# A hole waits for its screening cloud

An electron is suddenly knocked out of a compact core orbital in a metal. The hole it leaves attracts the conduction electrons, but at the first instant none of them has moved. How closely does the whole system still resemble that instant a time $T$ later? The curves answer for one and the same model orbital placed in electron gases with the densities of Al, Na and Cs, which respond only through plasmons.

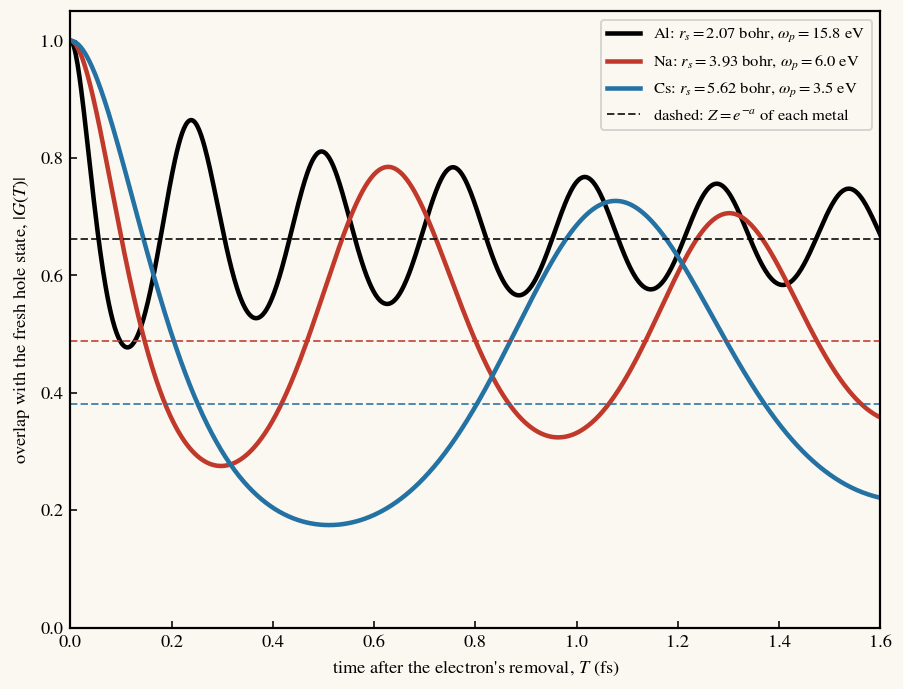

## One spring

Treat a plasmon mode of frequency $\omega$ as a spring. The new hole shifts its rest position, so the spring starts out displaced and swings. The overlap of the swinging state with the starting state has magnitude

$$|G(T)|=e^{-a(1-\cos\omega T)},$$

where $a$ is the mean number of plasmons the removal creates. After half a period the spring is farthest from its start and the overlap is $e^{-2a}$, the square of the dashed level $Z=e^{-a}$. After a full period it is back and the overlap is 1.

Test this on sodium. The red dashed line lies near 0.49, so one spring would dip to $0.49^2\approx0.24$. The first red trough stops short of that, and the next crest stays well below 1. One spring is not enough.

## Many springs

A compact hole also pulls on short-wavelength plasmons, which swing faster. The exponents of all modes add, but the modes do not turn back together, so both trough and crest are blunted.

The timing shows which modes last. Sodium's long-wavelength plasmon has the period $h/\omega_p=4.14/6.0\approx0.69$ fs. The first red crest comes clearly earlier, hurried by the fast modes. From there to the second crest takes about 0.67 fs, almost the full period. The fast modes have drifted out of step with one another, while the long-wavelength ones, whose frequency hardly changes with wavelength, still swing together. As the cosines average out, the overlap closes in on $Z$.

## The same hole in another metal

Follow the black and blue curves from $T=0$. In dense aluminium the hole's surroundings react fastest, yet they end up closest to where they began. The dashed lines tell why: $a=-\ln Z$ is about $-\ln 0.38\approx0.97$ for caesium, and less than half of that for aluminium. Screening releases less energy in caesium, but each plasmon there is cheaper by a larger factor, so the hole creates more of them.

The steady level $Z$ is also the probability that the hole ends up fully screened with no plasmon left over. It exists because the model leaves out low-energy electron–hole pairs. In a real metal these would make the overlap sink slowly below the dashed line, without a floor.